Dear colleague,

An array whose thermal barriers are Gaussian, with mean $D_0$ and standard deviation $s$, begins to lose bits as if every bit had the lower barrier
\begin{equation}
D_{\mathrm{eff}} = D_0-\frac{s^2}{2}.
\label{eq:deff}
\end{equation}
I derive this below in two ways, each with its own proof of how long the early rate lasts. The assumptions of each route follow, and then the numbers for an array with mean barrier 70 and a spread of 5\%.

\section*{Model and conventions}

Let $\Delta$ be the energy barrier of a bit divided by $k_BT$, so that $\Delta$, $D_0$ and $s$ are pure numbers. The spread in percent means $100\,s/D_0$. Each bit is written at time zero and then left alone at constant temperature. It counts as failed at its first thermal reversal, and a later return does not repair it. The reversal rate is $f_0e^{-\Delta}$, with one attempt frequency $f_0$ for all bits. A bit of barrier $\Delta$ is therefore still intact at time $t$ with probability $e^{-x}$, where
\begin{equation}
x=f_0t\,e^{-\Delta}=e^{L-\Delta},\qquad L=\ln(f_0t).
\label{eq:x}
\end{equation}
The barriers have the density
\begin{equation}
p(\Delta)=\frac{1}{s\sqrt{2\pi}}\exp\left[-\frac{(\Delta-D_0)^2}{2s^2}\right],
\label{eq:p}
\end{equation}
and angle brackets denote the average over it. The mean failure rate, counted per bit originally written, is
\begin{equation}
R(t)=\left\langle f_0e^{-\Delta}e^{-x}\right\rangle .
\label{eq:rate}
\end{equation}
Its early value is $R(0)=f_0\langle e^{-\Delta}\rangle$. The claim is $R(0)=f_0e^{-D_{\mathrm{eff}}}$. To say how long this value lasts, I use the relative shortfall, the margin and the margin in units of $s$:
\begin{equation}
\varepsilon(t)=1-\frac{R(t)}{R(0)},\qquad G=D_0-s^2-L,\qquad m=\frac{G}{s}.
\label{eq:defs}
\end{equation}
The second part of the claim is that $\varepsilon$ is small when $G$ is large compared with both $s$ and one, and that both conditions are needed.

\section*{First derivation: reweight the bits}

The initial rate is an integral over the product $e^{-\Delta}p(\Delta)$. Completing the square in its exponent gives
\begin{equation}
-\Delta-\frac{(\Delta-D_0)^2}{2s^2}
=-\frac{(\Delta-D_0+s^2)^2}{2s^2}-D_0+\frac{s^2}{2}.
\label{eq:square}
\end{equation}
The product is thus a constant times a new normalised Gaussian,
\begin{equation}
e^{-\Delta}p(\Delta)=e^{-D_0+s^2/2}\,q(\Delta),\qquad
q(\Delta)=\frac{1}{s\sqrt{2\pi}}\exp\left[-\frac{(\Delta-D_0+s^2)^2}{2s^2}\right].
\label{eq:q}
\end{equation}
Since $q$ integrates to one,
\begin{equation}
R(0)=f_0\exp\left[-\left(D_0-\frac{s^2}{2}\right)\right],
\label{eq:result}
\end{equation}
which is the effective barrier (\ref{eq:deff}).

The density $q$ tells you which bits produce this rate. It has the old width $s$, but its centre is $D_0-s^2$. Two different shifts therefore appear: the dominating bits sit $s^2$ below the mean, while the effective barrier sits half as far below it. The difference comes from scarcity. At $D_0-s^2$ the density $p$ is smaller than at its peak by the factor $e^{-s^2/2}$, and this cancels half of the exponent in the gain $e^{s^2}$ in the rate of each bit.

Now let time run. Dividing (\ref{eq:rate}) by $R(0)$ and using (\ref{eq:q}) gives
\begin{equation}
\varepsilon(t)=\int_{-\infty}^{\infty}q(\Delta)\left(1-e^{-x}\right)d\Delta .
\label{eq:eps}
\end{equation}
So $\varepsilon$ is the probability that a bit drawn from the dominating population has already failed.

Split the integral at $\Delta=L$, where $x=1$. Below $L$ use $1-e^{-x}\le 1$; above it use $1-e^{-x}\le x$. With $\Phi$ the cumulative distribution of the standard normal variable, the lower part contributes at most $\Phi(-m)$. In the upper part, the factor $e^{L-\Delta}$ shifts the Gaussian by a further $s^2$, by the same completion of the square. The sum is
\begin{equation}
\varepsilon\le\Phi(-m)+e^{-G+s^2/2}\,\Phi(m-s).
\label{eq:upper}
\end{equation}
For $m\ge s$ we have $s^2\le ms=G$, so the second term is at most $e^{-G/2}$. For $0<m<s$, the inequality $\Phi(-y)\le\frac12e^{-y^2/2}$ for $y\ge0$, taken at $y=s-m$, bounds that term by $\frac12e^{-m^2/2}$. A margin large compared with both $s$ and one therefore makes $\varepsilon$ small.

The converse needs lower bounds. Every bit with $\Delta\le L$ has $x\ge1$. Half of the population $q$ has $\Delta\le D_0-s^2$, and hence $x\ge e^{-G}$. It follows that
\begin{equation}
\varepsilon\ge\left(1-e^{-1}\right)\Phi(-m),\qquad
\varepsilon\ge\frac12\left[1-\exp\left(-e^{-G}\right)\right].
\label{eq:lower}
\end{equation}
The first bound is small if $m$ is large and positive, the second if $G$ is. A small shortfall requires both. When $L$ has climbed to $D_0-s^2$, so that $m=0$, the rate has already dropped by at least 31.6\%.

\section*{Second derivation: follow the moments}

This route does not evaluate a Gaussian integral. It introduces a weight exponent $\lambda$ and raises it from zero to one. Define
\begin{equation}
M(\lambda)=\left\langle e^{-\lambda\Delta}\right\rangle,\qquad
\langle\Delta\rangle_\lambda=\frac{\langle\Delta e^{-\lambda\Delta}\rangle}{\langle e^{-\lambda\Delta}\rangle}.
\label{eq:M}
\end{equation}
Then $M(0)=1$ and $R(0)=f_0M(1)$. The Gaussian tail of $p$ falls faster than any exponential grows, so we may differentiate under the average:
\begin{equation}
\frac{d\ln M}{d\lambda}=-\langle\Delta\rangle_\lambda .
\label{eq:dlnM}
\end{equation}
If we define the effective barrier by $R(0)=f_0e^{-D_{\mathrm{eff}}}$, integration from zero to one gives
\begin{equation}
D_{\mathrm{eff}}=\int_0^1\langle\Delta\rangle_\lambda\,d\lambda .
\label{eq:path}
\end{equation}
The effective barrier is the average of a mean barrier as the weighting is turned on.

To find that mean, note that the density (\ref{eq:p}) obeys
\begin{equation}
s^2\frac{dp}{d\Delta}=-(\Delta-D_0)\,p .
\label{eq:ode}
\end{equation}
Multiply by $e^{-\lambda\Delta}$ and integrate over all $\Delta$. On the left, integrate by parts; the boundary terms vanish and the derivative of the exponential leaves $\lambda s^2M$. Hence
\begin{equation}
\left\langle(\Delta-D_0)e^{-\lambda\Delta}\right\rangle=-\lambda s^2M(\lambda),
\qquad
\langle\Delta\rangle_\lambda=D_0-\lambda s^2 .
\label{eq:stein}
\end{equation}
The mean falls linearly from $D_0$, where all bits count equally, to $D_0-s^2$, where each counts in proportion to its failure rate. The average along a straight line is its midpoint, so (\ref{eq:path}) gives
\begin{equation}
D_{\mathrm{eff}}=\int_0^1(D_0-\lambda s^2)\,d\lambda=D_0-\frac{s^2}{2}.
\label{eq:mid}
\end{equation}
This is the result again, and the factor one half is now the midpoint of a line.

The same function $M$ controls the lifetime of the early rate. Integrating (\ref{eq:dlnM}) up to a general $\lambda$ gives
\begin{equation}
M(\lambda)=\exp\left(-\lambda D_0+\frac{\lambda^2s^2}{2}\right).
\label{eq:Msol}
\end{equation}
For any $a$ between zero and one, $1-e^{-x}\le x^a$. Indeed, for $x\le1$ the left side is at most $x\le x^a$, and for $x\ge1$ it is at most $1\le x^a$. Insert this into the definition of the shortfall:
\begin{equation}
\varepsilon=\frac{\langle e^{-\Delta}(1-e^{-x})\rangle}{M(1)}
\le(f_0t)^a\,\frac{M(1+a)}{M(1)}
=\exp\left(-aG+\frac{a^2s^2}{2}\right).
\label{eq:chernoff}
\end{equation}
The exponent is smallest at $a=G/s^2=m/s$ if this lies between zero and one. If $m$ exceeds $s$, the exponent still falls at the end of the interval, and $a=1$ is the best choice. Therefore
\begin{equation}
\varepsilon\le\left\{
\begin{array}{ll}
e^{-m^2/2}, & 0\le m\le s,\\[2pt]
e^{-G+s^2/2}, & m\ge s.
\end{array}\right.
\label{eq:branches}
\end{equation}
In the second branch the bound is again at most $e^{-G/2}$. Moments alone thus prove that a margin large compared with both $s$ and one is sufficient.

\section*{What each route assumes}

Both routes share the model: constant temperature, barriers fixed in time, a common $f_0$, an exponential survival law for each bit, and failure at the first reversal. Neither needs the bits to be independent, because the mean of a sum is the sum of the means.

\emph{The first route} assumes the Gaussian form of the density itself. The integral draws its value from the neighbourhood of $D_0-s^2$, so the form must hold there, which is $s$ standard deviations below the mean. A Gaussian fit to the centre of the distribution does not test this premise when $s$ is several units. In return, this route identifies the bits responsible and gives bounds on $\varepsilon$ from both sides.

\emph{The second route} assumes that $M(\lambda)$ is finite, up to $\lambda=1$ for the initial rate and up to $1+a$ for the bound. Equation (\ref{eq:path}) and the inequality in (\ref{eq:chernoff}) need no Gaussian. The Gaussian enters through (\ref{eq:ode}), which makes $\langle\Delta\rangle_\lambda$ a straight line. For another distribution with finite $M$, you can replace that line by the weighted mean of its own barriers and integrate. In return, this route gives no lower bound on $\varepsilon$.

A Gaussian also assigns a little weight to negative barriers, where the law $f_0e^{-\Delta}$ has no meaning as an activated rate. Their share of $R(0)$ is the part of $q$ below zero, $\Phi[-(D_0-s^2)/s]$. Both routes require this share to be small.

\section*{The numbers for the array}

For a mean barrier of 70 and a spread of 5\%, the standard deviation is 3.50. I take an assumed attempt frequency of 10⁹ per second and a retention time of 3.156 × 10⁸ s, or ten years. The model then gives:
\begin{itemize}
\item effective barrier $D_{\mathrm{eff}}$: 63.88;
\item centre of the dominating bits $D_0-s^2$: 57.75;
\item time scale $L=\ln(f_0t)$: 40.29;
\item margin $G$: 17.46, which is 4.99 standard deviations.
\end{itemize}
The spread multiplies the early failure rate by $e^{s^2/2}$, here a factor of 457, relative to a uniform array at the mean barrier.

Since $m$ exceeds $s$, the second branch of (\ref{eq:branches}) applies and bounds the shortfall at the end of the retention time by 12.0 parts per million. Numerical integration of (\ref{eq:eps}) gives 11.1 parts per million. The shortfall grows with time, so the failed fraction $\int_0^tR(t')\,dt'$ lies between $[1-\varepsilon(t)]R(0)t$ and $R(0)t$. The latter is 5.74 × 10⁻¹¹. The share of $R(0)$ from negative barriers is 1.8 × 10⁻⁶¹.

The barriers within $2s$ of the dominating centre run from 50.75 to 64.75 and carry 95.4\% of the early rate.  The fraction of all bits with a barrier below $D_0-s^2$ is $\Phi(-s)$, or 2.33 × 10⁻⁴.

For $N$ independently drawn barriers, (\ref{eq:Msol}) gives the relative standard deviation of the array's own initial mean rate:
\begin{equation}
\sqrt{\frac{1}{N}\left[\frac{M(2)}{M(1)^2}-1\right]}
=\sqrt{\frac{e^{s^2}-1}{N}} .
\label{eq:scatter}
\end{equation}
For an assumed array of 10⁸ bits this is 4.6\%. A sample with a hundredth of the bits has ten times this relative scatter.

Finally, double the spread to 10\% and keep everything else. The centre $D_0-s^2$ drops to 21.0, below $L$, and the margin is negative. The early rate multiplied by $t$ now predicts a failed fraction of 0.00548, whereas averaging $1-e^{-x}$ over the barriers gives 2.37 × 10⁻⁵. The early formula overestimates the loss by a factor of 230, because the bits that dominate the initial rate fail early and cannot fail again. So compute $D_0-s^2-\ln(f_0t)$ first, and use $D_0-s^2/2$ for retention when that margin is large compared with both $s$ and one.

The spread is varied in the figure, which compares the failed fraction from the early rate with the full average, for a mean barrier of 70, an attempt frequency of 10⁹ per second and a retention time of 3.156 × 10⁸ s. The two curves run together at small spread and separate clearly around the vertical line at 7.8\%, where the margin $G$ vanishes. Beyond it the early formula overestimates the loss more and more.

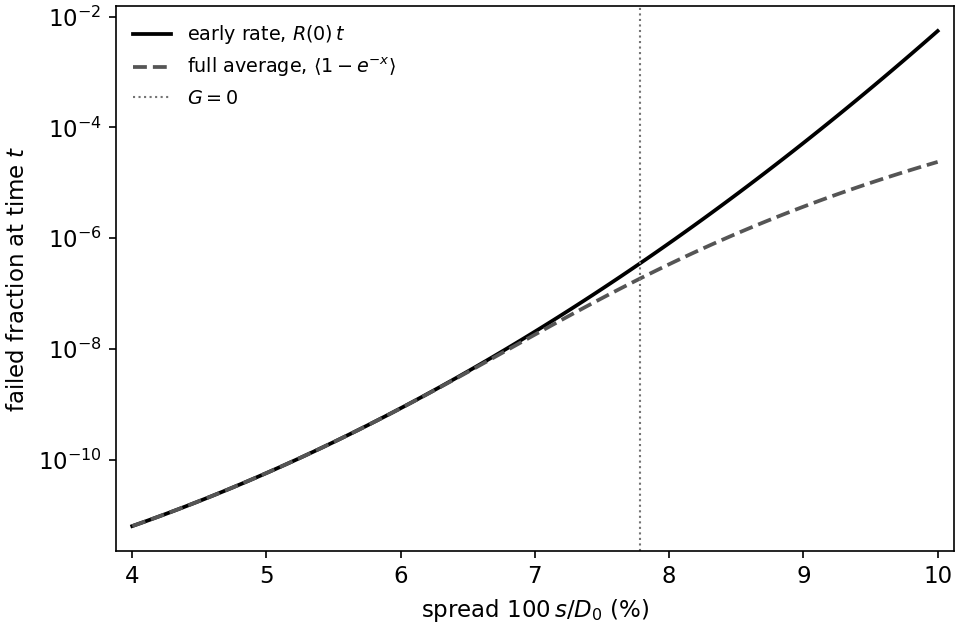

With best regards